\section*{A wrong lifetime: Kramers' rate at vanishing friction}

A Na$^+$ ion leaves an interface trap in SiO$_2$ at 250~$^\circ$C. The first lifetime calculated below is \textbf{wrong}, because it carries Kramers' formula to vanishing friction.

Model the ion as a classical particle of mass $m$ = 22.99~amu with one coordinate $x$, velocity $v$, friction rate $g$ and Gaussian thermal noise $\xi$:
\begin{equation}
m\dot v=-V'(x)-mgv+\xi(t),\qquad
\langle\xi(t)\xi(t')\rangle=2mg\,k_BT\,\delta(t-t').
\label{eq:langevin}
\end{equation}
Take the trap potential
\begin{equation}
V(x)=E_b\left(\frac{3x^2}{a^2}-\frac{2x^3}{a^3}\right),
\end{equation}
with its minimum at $x=0$ and a barrier of height $E_b$ at $x=a$. We assume $E_b$ = 1.0~eV, $a$ = 0.2~nm and $g$ = 1.0 × 10⁹~s$^{-1}$, so all results belong to this model and are not properties of the oxide. The well and barrier angular frequencies, $\sqrt{|V''|/m}$ at these two points, are $\omega_0=\omega_b=\sqrt{6E_b/(ma^2)}$ = 2.51 × 10¹³~s$^{-1}$. Rates are taken to leading order for a high barrier; here $E_b/k_BT$ = 22.2.

\subsection*{The wrong attempt}

Near the barrier top put $y=x-a$ and $\theta=k_BT/m$, and treat the barrier as a parabola. Write the steady phase-space density as the Boltzmann density times a factor $\zeta(y,v)$. The Fokker--Planck equation belonging to Eq.~(\ref{eq:langevin}) becomes
\begin{equation}
v\,\partial_y\zeta+(\omega_b^2y+gv)\,\partial_v\zeta=g\theta\,\partial_v^2\zeta .
\end{equation}
A solution that tends to 1 on the well side and to 0 beyond the barrier is
\begin{equation}
\zeta=\frac12\,\mathrm{erfc}\left[\sqrt{\frac{\lambda}{2g\theta}}\,\bigl((\lambda+g)y-v\bigr)\right],
\qquad \lambda(\lambda+g)=\omega_b^2,\quad\lambda>0 .
\end{equation}
The flux at $y=0$ contains the integral $\int v\,e^{-v^2/2\theta}\zeta\,dv=\theta\lambda/\omega_b$. Dividing the flux by the population of the harmonic well gives Kramers' rate,
\begin{equation}
\Gamma_K=\left[\sqrt{1+\left(\frac{g}{2\omega_b}\right)^2}-\frac{g}{2\omega_b}\right]\Gamma_{\mathrm{TST}},
\qquad
\Gamma_{\mathrm{TST}}=\frac{\omega_0}{2\pi}\,e^{-E_b/k_BT},
\label{eq:kramers}
\end{equation}
where $\Gamma_{\mathrm{TST}}$ is the transition-state rate. For $g\gg\omega_b$ this becomes $(\omega_0\omega_b/2\pi g)\,e^{-E_b/k_BT}$. For $g\ll\omega_b$ the bracket tends to 1, and the attempt concludes that the escape rate $\Gamma$ obeys
\begin{equation}
\Gamma\to\Gamma_{\mathrm{TST}}\quad\mbox{as}\quad g\to0
\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}
Since $g/\omega_b$ = 4.0 × 10⁻⁵, it reports the wrong mean lifetime $1/\Gamma$ = 1.1~ms.

\subsection*{The symptom}

Set $g=0$ in Eq.~(\ref{eq:langevin}). The noise vanishes together with the friction, so the energy $E=mv^2/2+V$ is conserved. An ion that starts below $E_b$ stays trapped forever. Equation~(\ref{eq:wrong}) nevertheless empties the traps at a finite rate, with nothing to supply the energy.

\subsection*{The faulty line}

The fault is Eq.~(\ref{eq:wrong}), which takes a limit outside the premises of Eq.~(\ref{eq:kramers}). The boundary condition $\zeta\to1$ says that ions approach the barrier with a thermal distribution, including energies above $E_b$. Escape drains those states, so the bath must refill them within about one orbit.

Let $I(E)=\oint mv\,dx$ be the action of an orbit. To first order in $g$, friction removes the energy $\oint mgv\,dx=gI$ per orbit. At the barrier energy,
\begin{equation}
I_b=2\int_{-a/2}^{a}\sqrt{2m(E_b-V)}\,dx=\frac{36E_b}{5\omega_0},
\qquad
\eta\equiv\frac{gI_b}{k_BT}.
\end{equation}
The escaping ions occupy an energy band of width about $k_BT$, so refilling it in one orbit requires $\eta\gg1$. The transition-state limit therefore holds in the window $k_BT/I_b\ll g\ll\omega_b$. Our model has $\eta$ = 0.0064 and lies below that window.

\subsection*{The mended derivation}

For $\eta\ll1$ the energy changes little per orbit, and we average over the motion. The period is $\tau=dI/dE$, and the orbit average of $mv^2$ is $I/\tau$. Equation~(\ref{eq:langevin}) then gives the energy a drift $A=g(k_BT-I/\tau)$ and a diffusion coefficient $D=gk_BT\,I/\tau$. With the probability per unit energy written as $\tau f(E)$, the upward current is
\begin{equation}
J=A\tau f-\frac{d}{dE}(D\tau f)=-gI\left(f+k_BT\frac{df}{dE}\right).
\end{equation}
Inject ions at the well bottom and remove them at $E_b$, so that $J$ is constant and $f(E_b)=0$. Integration gives
\begin{equation}
f(E)=\frac{J\,e^{-E/k_BT}}{gk_BT}\int_E^{E_b}\frac{e^{E'/k_BT}}{I(E')}\,dE' .
\end{equation}
The lifetime is the population $\int\tau f\,dE$ divided by $J$. Exchanging the order of integration,
\begin{equation}
\frac1\Gamma=\frac{1}{gk_BT}\int_0^{E_b}dE'\,\frac{e^{E'/k_BT}}{I(E')}\int_0^{E'}\tau(E)\,e^{-E/k_BT}\,dE .
\end{equation}
For $E_b\gg k_BT$ the inner integral is dominated by the well bottom, where $\tau=2\pi/\omega_0$, and equals $2\pi k_BT/\omega_0$. The outer one is dominated by its upper end and contributes $k_BT\,e^{E_b/k_BT}/I_b$. Hence
\begin{equation}
\Gamma=\frac{gI_b}{k_BT}\,\frac{\omega_0}{2\pi}\,e^{-E_b/k_BT}=\eta\,\Gamma_{\mathrm{TST}}
\qquad(\eta\ll1).
\label{eq:mended}
\end{equation}
This rate vanishes with $g$, as energy conservation demands.

\subsection*{The size of the error}

To leading order in $\eta$ and $k_BT/E_b$, Eq.~(\ref{eq:mended}) gives a lifetime of 0.17~s instead of 1.1~ms. The attempt overestimates the rate by the factor $1/\eta$ = 160. After a time $t$ = 5~ms at temperature, the emptied fraction $1-e^{-\Gamma t}$ is 2.9\%, where the attempt predicts 99\%.

The parameter $\eta$ reaches 1 at $g$ = 1.6 × 10¹¹~s$^{-1}$, and Eq.~(\ref{eq:kramers}) requires friction well above this value. With an assumed $g$ = 1.0 × 10¹³~s$^{-1}$ instead, the same trap has $\eta$ = 64. Kramers' formula then applies, with a bracket of 0.82 and a lifetime of 1.3~ms.

Kramers' lifetime from Eq.~(\ref{eq:kramers}) is compared with the mended one from Eq.~(\ref{eq:mended}) in the figure, as a function of $g$ at 250~$^\circ$C with $E_b$ = 1.0~eV and $a$ = 0.2~nm. As the friction falls, Kramers' curve levels off at the transition-state value of 1.1~ms, while the mended lifetime grows as $1/g$ and is 160 times longer at $g$ = 1.0 × 10⁹~s$^{-1}$. The curves cross near $\eta=1$, where neither is accurate: the mended result holds well to the left of the crossing, and Kramers' formula well to the right.

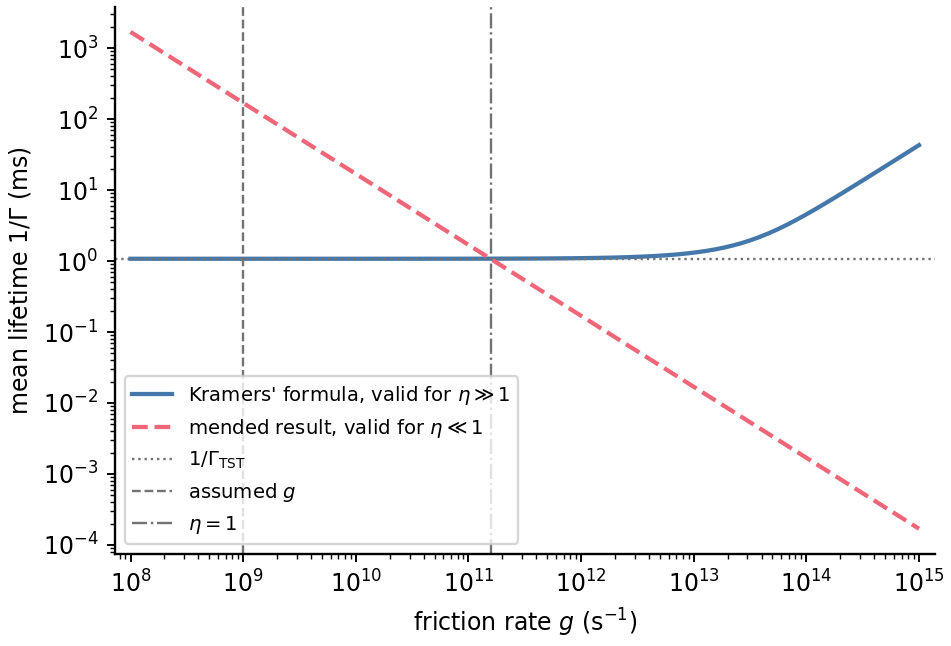

